# Tunnelling through closed modes of a nanowire channel

## Problem

A silicon nanowire transistor below threshold is modelled as a straight wire with hard walls. Its cross-section has width $W=$ 10 nm along $y$ and thickness $H=$ 5 nm along $z$. Electrons have an assumed isotropic effective mass $m=$ 0.2 $m_e$ throughout. For $0<x<L$, with $L=$ 5 nm, the gate raises the band edge by an assumed $U=$ 0.25 eV, uniformly over the cross-section. The band edges of source ($x<0$) and drain ($x>L$) lie at zero energy. There is no magnetic field.

Electrons of total energy $E=$ 0.2 eV arrive from the source in a coherent superposition of the modes $n=1,2$, where $n$ counts half-waves along $y$ and there is one half-wave along $z$. Each mode brings in $J=$ 10¹² electrons per second. Nothing arrives from the drain.

1. Derive the current carried by open and closed modes, and find the incident amplitudes.
2. Derive the transmission probability of each mode.
3. Calculate the tunnelling current, and show how the closed modes carry it.

## Solution

### 1. Current and flux normalisation

Write $\psi=\sum_n\chi_n(y,z)f_n(x)$ with orthonormal $\chi_n$. The particle current through a cross-section, positive towards the drain, is

$$I=\frac{\hbar}{m}\,\mathrm{Im}\int\psi^*\,\partial_x\psi\,dy\,dz=\sum_n\frac{\hbar}{m}\,\mathrm{Im}\left(f_n^*f_n'\right).$$

Orthogonality removes the terms between different modes, so their relative phase does not affect $I$.

**Open mode.** For $f_n=a_ne^{ik_nx}+b_ne^{-ik_nx}$ with real $k_n>0$, the products of $a_n$ and $b_n$ add up to a real number in $f_n^*f_n'$. Hence

$$I_n=v_n\left(|a_n|^2-|b_n|^2\right),\qquad v_n=\frac{\hbar k_n}{m}.$$

Setting $a_n=\alpha_n/\sqrt{v_n}$ and $b_n=\beta_n/\sqrt{v_n}$ gives $I_n=|\alpha_n|^2-|\beta_n|^2$. An incident rate $J$ therefore requires $|a_n|^2=J/v_n$.

**Closed mode.** For $f_n=A_ne^{-\kappa_nx}+B_ne^{\kappa_nx}$ with real $\kappa_n>0$, the squared terms are real and the mixed terms remain:

$$I_n=\frac{2\hbar\kappa_n}{m}\,\mathrm{Im}\left(A_n^*B_n\right).$$

A lone decaying wave has $B_n=0$ and carries no current.

**Mode data.** The hard walls give

$$E_n=\frac{\hbar^2\pi^2}{2m}\left(\frac{n^2}{W^2}+\frac{1}{H^2}\right),\qquad \varepsilon_n=E-E_n,$$

$$k_n=\frac{\sqrt{2m\varepsilon_n}}{\hbar},\qquad \kappa_n=\frac{\sqrt{2m(U-\varepsilon_n)}}{\hbar}.$$

| Quantity | $n=1$ | $n=2$ |
|---|---|---|
| $E_n$ (eV) | 0.0940 | 0.150 |
| $\varepsilon_n$ (eV) | 0.106 | 0.0496 |
| $k_n$ (nm⁻¹) | 0.746 | 0.510 |
| $\kappa_n$ (nm⁻¹) | 0.869 | 1.03 |
| $v_n$ (m/s) | 4.32 × 10⁵ | 2.95 × 10⁵ |
| $\lvert a_n\rvert^2=J/v_n$ (m⁻¹) | 2.32 × 10⁶ | 3.39 × 10⁶ |

Since $0<\varepsilon_n<U$, both modes are open in the source and drain and closed in the channel. The slower mode, $n=2$, needs the larger amplitude for the same flux.

### 2. Transmission

The barrier is uniform over the cross-section, so the modes do not mix. Drop the index $n$ and write the drain wave as $\tau a\,e^{ik(x-L)}$. Continuity of $f$ and $f'$ at $x=L$ gives

$$A=\frac{\tau a}{2}e^{\kappa L}\left(1-\frac{ik}{\kappa}\right),\qquad B=\frac{\tau a}{2}e^{-\kappa L}\left(1+\frac{ik}{\kappa}\right).$$

At $x=0$, continuity gives $a+b=A+B$ and $ik(a-b)=\kappa(B-A)$. Eliminating $b$,

$$2a=A\left(1+\frac{i\kappa}{k}\right)+B\left(1-\frac{i\kappa}{k}\right).$$

Inserting $A$ and $B$,

$$\frac1\tau=\cosh\kappa L+\frac i2\left(\frac\kappa k-\frac k\kappa\right)\sinh\kappa L.$$

The source and drain velocities are equal, so $T=|\tau|^2$. With $\cosh^2\kappa L=1+\sinh^2\kappa L$,

$$T_n=\left[1+\frac{U^2}{4\varepsilon_n(U-\varepsilon_n)}\sinh^2\kappa_nL\right]^{-1}.$$

The values are $T_1=$ 6.54 × 10⁻⁴ and $T_2=$ 8.93 × 10⁻⁵.

### 3. Tunnelling current

The transmitted rates are $JT_1=$ 6.54 × 10⁸ s⁻¹ and $JT_2=$ 8.93 × 10⁷ s⁻¹. The electric current has magnitude

$$|I_{\mathrm{el}}|=eJ(T_1+T_2),$$

which is **119 pA**. It points from drain to source because the electron charge is negative.

**Check inside the channel.** The expressions for $A$ and $B$ give

$$\mathrm{Im}(A_n^*B_n)=\frac{k_n}{2\kappa_n}T_n|a_n|^2.$$

For $n=1$ this is 650 m⁻¹. The prefactor $2\hbar\kappa_1/m$ is 1.01 × 10⁶ m/s. Their product is 6.54 × 10⁸ s⁻¹, equal to $JT_1$.

The coefficient ratio is $|B_1/A_1|=e^{-2\kappa_1L}=$ 1.67 × 10⁻⁴. Small as it is, the growing component cannot be dropped: without it the channel wave would carry zero current. At $x=L$ the two components have equal magnitude, and their phase difference $2\arctan(k_1/\kappa_1)$ sustains the flow.

The squared magnitude relative to $|a_1|^2$ is plotted across the channel for the full $n=1$ wave and its two components, with $E=$ 0.2 eV, $U=$ 0.25 eV, $L=$ 5 nm and the given cross-section and mass held fixed. The full wave follows the decaying component through most of the channel and separates from it near the drain, where the growing component catches up.

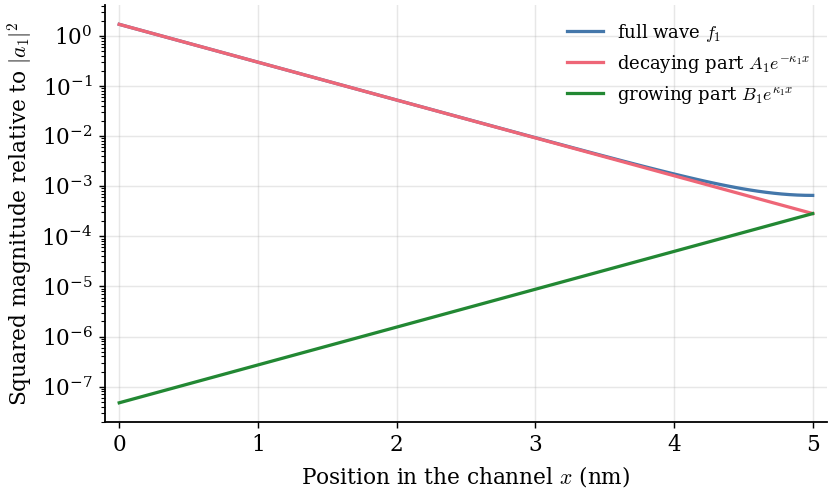

